# Averaged Green function of the Lloyd model, and the honeycomb lattice at its Dirac point

A crystal with random site energies has a different Green function for each arrangement of the disorder. For independent Cauchy-distributed site energies, the average over all arrangements can be done in closed form: it shifts the energy argument of the clean Green function by an imaginary constant. The derivation below proves this and then evaluates the density of states of a disordered honeycomb lattice at its Dirac point.

## 1. Premises and conventions

Take a finite lattice of $N$ sites with one orthonormal orbital per site. The Hamiltonian is

$$H = H_0 + V,\qquad V=\mathrm{diag}(\varepsilon_1,\dots,\varepsilon_N).$$

- $H_0$ is Hermitian and not random. It contains the hopping.
- The site energies $\varepsilon_n$ are independent. Each has the Cauchy density
$$p(\varepsilon)=\frac{1}{\pi}\,\frac{\gamma}{\varepsilon^2+\gamma^2},\qquad \gamma>0,$$
where $\gamma$ is the half-width at half maximum.
- The Green functions are $G(z)=(z-H)^{-1}$ and $G_0(z)=(z-H_0)^{-1}$, with $z=E+i\eta$ and $\eta>0$.
- Angle brackets denote the average over all $\varepsilon_n$.
- Densities of states are per site and per spin unless stated otherwise.

The claim is $\langle G(z)\rangle=G_0(z+i\gamma)$.

## 2. Averaging over one Cauchy variable

Let $f(\varepsilon)$ be analytic in an open region containing the closed lower half-plane, and let $|f|\le M$ for $\mathrm{Im}\,\varepsilon\le 0$. Then

$$\int_{-\infty}^{\infty}p(\varepsilon)f(\varepsilon)\,d\varepsilon=f(-i\gamma).\tag{1}$$

To prove it, close the contour with a semicircle of radius $R>\gamma$ in the lower half-plane. On the arc, $|p|\le(\gamma/\pi)/(R^2-\gamma^2)$, so the arc contributes at most

$$\pi R\,M\,\frac{\gamma/\pi}{R^2-\gamma^2}\longrightarrow 0\qquad(R\to\infty).$$

The enclosed pole is at $\varepsilon=-i\gamma$. Since

$$p(\varepsilon)=\frac{\gamma}{\pi}\,\frac{1}{(\varepsilon-i\gamma)(\varepsilon+i\gamma)},$$

the residue of $pf$ there is $(\gamma/\pi)f(-i\gamma)/(-2i\gamma)$. The contour runs clockwise, which gives a factor $-2\pi i$. The product is $f(-i\gamma)$.

## 3. The Green function meets the conditions

Allow the site energies to be complex with $\mathrm{Im}\,\varepsilon_j\le0$, and write $K=z-H_0-V$. For any unit vector $\psi$, the Hermitian matrix $H_0$ contributes a real expectation value, so

$$\mathrm{Im}\,\psi^\dagger K\psi=\eta-\sum_j \mathrm{Im}(\varepsilon_j)\,|\psi_j|^2\ \ge\ \eta.$$

The Cauchy–Schwarz inequality then gives $\|K\psi\|\ge|\psi^\dagger K\psi|\ge\eta$. Two consequences follow.

1. $K$ is invertible, and every matrix element of $G=K^{-1}$ satisfies $|G_{mn}|\le1/\eta$.
2. As a function of one $\varepsilon_j$, each $G_{mn}$ is a ratio of polynomials whose denominator $\det K$ has no zero for $\mathrm{Im}\,\varepsilon_j\le0$. It is therefore analytic in an open region containing the closed lower half-plane.

These are the conditions for equation (1).

## 4. Averaging over all sites

The joint density is the product of the $p(\varepsilon_n)$, and the integrand is bounded. Fubini's theorem therefore allows the integrals to be done one after another.

The integral over $\varepsilon_1$ replaces $\varepsilon_1$ by $-i\gamma$. This value has a negative imaginary part, so the bound of section 3 still holds for the next integral. Repeating the step for every site replaces $V$ by $-i\gamma$ times the unit matrix:

$$\boxed{\langle G(z)\rangle=(z+i\gamma-H_0)^{-1}=G_0(z+i\gamma)}\tag{2}$$

Because $G_0$ is analytic at $E+i\gamma$, the limit $\eta\to0^+$ gives $\langle G(E+i0)\rangle=G_0(E+i\gamma)$.

Define the self-energy by $\langle G(z)\rangle=(z-H_0-\Sigma)^{-1}$. Comparison with equation (2) gives

$$\Sigma=-i\gamma\qquad(\mathrm{Im}\,z>0),$$

independent of energy and diagonal in the site index. No property of the lattice entered except that $H_0$ is Hermitian.

**Average of the squared modulus.** Consider a single site with $H_0=0$ and $z=i\eta$. Then $G=1/(i\eta-\varepsilon)$ and $|G|^2=-\mathrm{Im}\,G/\eta$. Equation (2) gives

$$\langle|G|^2\rangle=\frac{1}{\eta(\eta+\gamma)},\qquad |\langle G\rangle|^2=\frac{1}{(\eta+\gamma)^2}.$$

The two differ, so replacing $G$ by its average inside $|G|^2$ gives a wrong result.

## 5. Density of states

Let $E_\nu$ be the eigenvalues of $H_0$. The averaged density of states is

$$\rho(E)=-\frac{1}{\pi N}\,\mathrm{Im}\,\mathrm{Tr}\,\langle G(E+i0)\rangle
=\frac1N\sum_\nu\frac1\pi\,\frac{\gamma}{(E-E_\nu)^2+\gamma^2}.\tag{3}$$

With the clean density $\rho_0(E)=N^{-1}\sum_\nu\delta(E-E_\nu)$, this is the convolution

$$\rho(E)=\int\rho_0(E')\,\frac1\pi\,\frac{\gamma}{(E-E')^2+\gamma^2}\,dE'.$$

For a periodic lattice, let the number of cells grow after averaging. The sum over wavevectors then becomes an integral, because the summand is continuous for $\gamma>0$.

One integral is needed repeatedly. For real $A>|B|$, the substitution $w=\tan(\theta/2)$ gives

$$\frac1{2\pi}\int_{-\pi}^{\pi}\frac{d\theta}{A+B\cos\theta}
=\frac1\pi\int_{-\infty}^{\infty}\frac{dw}{(A+B)+(A-B)w^2}=\frac{1}{\sqrt{A^2-B^2}}.\tag{4}$$

**Chain.** Let $E_k=-2t\cos k$ with $t>0$. At $z=iy$, $y>0$, the part of $1/(iy+2t\cos k)$ that is odd under $k\to k+\pi$ averages to zero. With $2\cos^2k=1+\cos2k$, equation (4) gives the diagonal element

$$G_0(iy)=-\frac{i}{2\pi}\int_{-\pi}^{\pi}\frac{y\,dk}{y^2+4t^2\cos^2k}=\frac{-i}{\sqrt{4t^2+y^2}}.$$

The function $-i(4t^2-z^2)^{-1/2}$, with the principal root, is analytic for $\mathrm{Im}\,z>0$ and agrees with $G_0$ on the imaginary axis. The two are therefore equal throughout the upper half-plane, and

$$\rho(E)=\frac1\pi\,\mathrm{Re}\,\frac{1}{\sqrt{4t^2-(E+i\gamma)^2}}.$$

## 6. Honeycomb lattice at the Dirac point

Each site of sublattice A couples to its three nearest neighbours on sublattice B with matrix element $-t$, $t>0$. With $\theta_{1,2}=\mathbf k\cdot\mathbf a_{1,2}$ for the primitive lattice vectors, the Bloch Hamiltonian is

$$H_0(\mathbf k)=-t\begin{pmatrix}0&g\\ g^*&0\end{pmatrix},\qquad g=1+e^{i\theta_1}+e^{i\theta_2}.$$

Its eigenvalues are $\pm t|g|$. They meet at $E=0$ where $g=0$, which defines the Dirac points $\theta_1=-\theta_2=\pm2\pi/3$.

At $E=0$ both eigenvalues contribute equally to equation (3). With $s=\gamma/t$,

$$\rho(0)=\frac{s}{\pi t}\int_{-\pi}^{\pi}\!\int_{-\pi}^{\pi}\frac{d\theta_1\,d\theta_2}{(2\pi)^2}\,\frac{1}{s^2+|g|^2}.\tag{5}$$

**First integral.** Use $1+e^{i\theta_1}=2\cos(\theta_1/2)\,e^{i\theta_1/2}$ and set $u=\theta_1/2$:

$$|g|^2=1+4\cos^2u+4\cos u\,\cos(\theta_2-u).$$

The integral over $\theta_2$ covers a full period, so equation (4) applies with $A=s^2+1+4\cos^2u$ and $B=4\cos u$. The condition $A>|B|$ holds because $A\mp B=s^2+(1\mp2\cos u)^2>0$. Folding the remaining range by symmetry onto $0\le u\le\pi/2$ gives

$$\rho(0)=\frac{2s}{\pi^2t}\int_0^{\pi/2}\frac{du}{\sqrt{(\alpha+4\cos^2u)^2-16\cos^2u}},\qquad \alpha=1+s^2.\tag{6}$$

**Second integral.** Substitute $\tau=\tan u$, so that $\cos^2u=1/(1+\tau^2)$ and $du=d\tau/(1+\tau^2)$. The integral becomes

$$\int_0^\infty\frac{d\tau}{\sqrt{\alpha^2\tau^4+2(\alpha^2+4\alpha-8)\tau^2+\alpha(\alpha+8)}}.$$

Write $Q=\sqrt{\alpha(\alpha+8)}$ and rescale $\tau=x\sqrt{Q/\alpha}$. This yields

$$\frac{1}{\sqrt{\alpha Q}}\int_0^\infty\frac{dx}{\sqrt{x^4+2\beta x^2+1}},\qquad \beta=\frac{\alpha^2+4\alpha-8}{\alpha Q}.$$

Finally set $x=\tan(\varphi/2)$. Since $x^4+2\beta x^2+1=(1+x^2)^2-2(1-\beta)x^2$, the $x$ integral equals

$$\frac12\int_0^\pi\frac{d\varphi}{\sqrt{1-m\sin^2\varphi}}=\mathcal K(m),\qquad m=\frac{1-\beta}{2},$$

where $\mathcal K(m)=\int_0^{\pi/2}(1-m\sin^2\varphi)^{-1/2}d\varphi$ is the complete elliptic integral with parameter $m$. Therefore

$$\boxed{\rho(0)=\frac{2\gamma}{\pi^2t^2}\,\frac{\mathcal K(m)}{[\alpha^3(\alpha+8)]^{1/4}}}\tag{7}$$

Direct algebra gives

$$1-\beta^2=\frac{64\,s^2}{\alpha^3(\alpha+8)}>0,$$

so $0<m<1$ and $\mathcal K(m)$ is finite for every $\gamma>0$.

**Weak disorder.** As $s\to0$, $\alpha\to1$ and $\beta\to-1$. Then

$$1-m=\frac{1+\beta}{2}=\frac{1-\beta^2}{2(1-\beta)}\simeq\frac{16s^2}{9}.$$

The standard limit $\mathcal K(m)\simeq\ln(4/\sqrt{1-m})$ for $m\to1$ gives

$$\rho(0)\simeq\frac{2\gamma}{\sqrt3\,\pi^2t^2}\,\ln\frac{3t}{\gamma}.\tag{8}$$

This vanishes as $\gamma\to0$. Cauchy disorder thus turns the zero of the density of states at the Dirac point into a positive value, and the logarithm makes it fall more slowly than $\gamma$ itself.

The weak-disorder step from equation (7) to equation (8) is tested in the figure, which plots both forms of the dimensionless product $t\rho(0)$ against $s=\gamma/t$, so that no value of $t$ has to be chosen. The curves merge as $s\to0$ and separate as the disorder grows; at $s=1$ the weak-disorder form is 12 % too high.

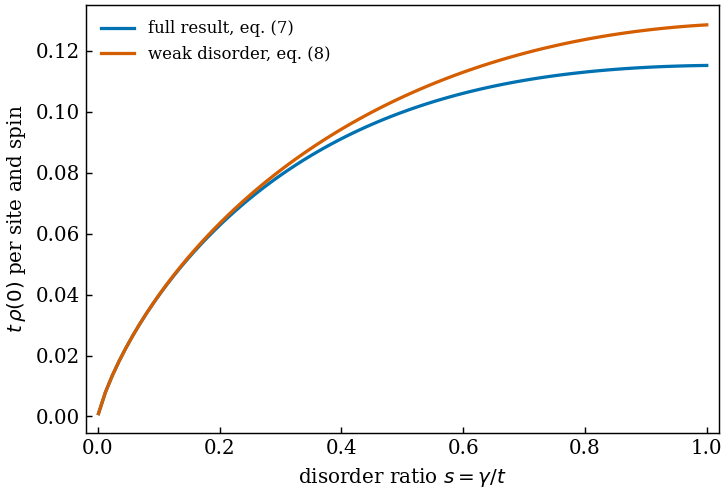

## 7. Numerical illustration

Consider a model two-dimensional channel with a honeycomb lattice. The assumed parameters are a hopping $t=$ 2.5 eV, a disorder half-width $\gamma=$ 0.1 eV and a nearest-neighbour distance $d=$ 0.15 nm.

1. The disorder ratio is $s=\gamma/t=$ 0.0400.
2. The elliptic parameter follows from $1-m=$ 0.00284, which gives $\mathcal K(m)=$ 4.32.
3. Equation (7) gives $\rho(0)=$ 0.00808 states per eV, per site and per spin. The weak-disorder form (8) gives 0.00808 in the same units.
4. A hexagonal cell has area $3\sqrt3\,d^2/2$ and contains two sites. Including both spins, the density of states per area is

$$D(0)=\frac{8\,\rho(0)}{3\sqrt3\,d^2}.$$

For this model channel, $D(0)=$ 5.53 × 10¹³ eV$^{-1}$ cm$^{-2}$ at the Dirac point, where the clean lattice has zero.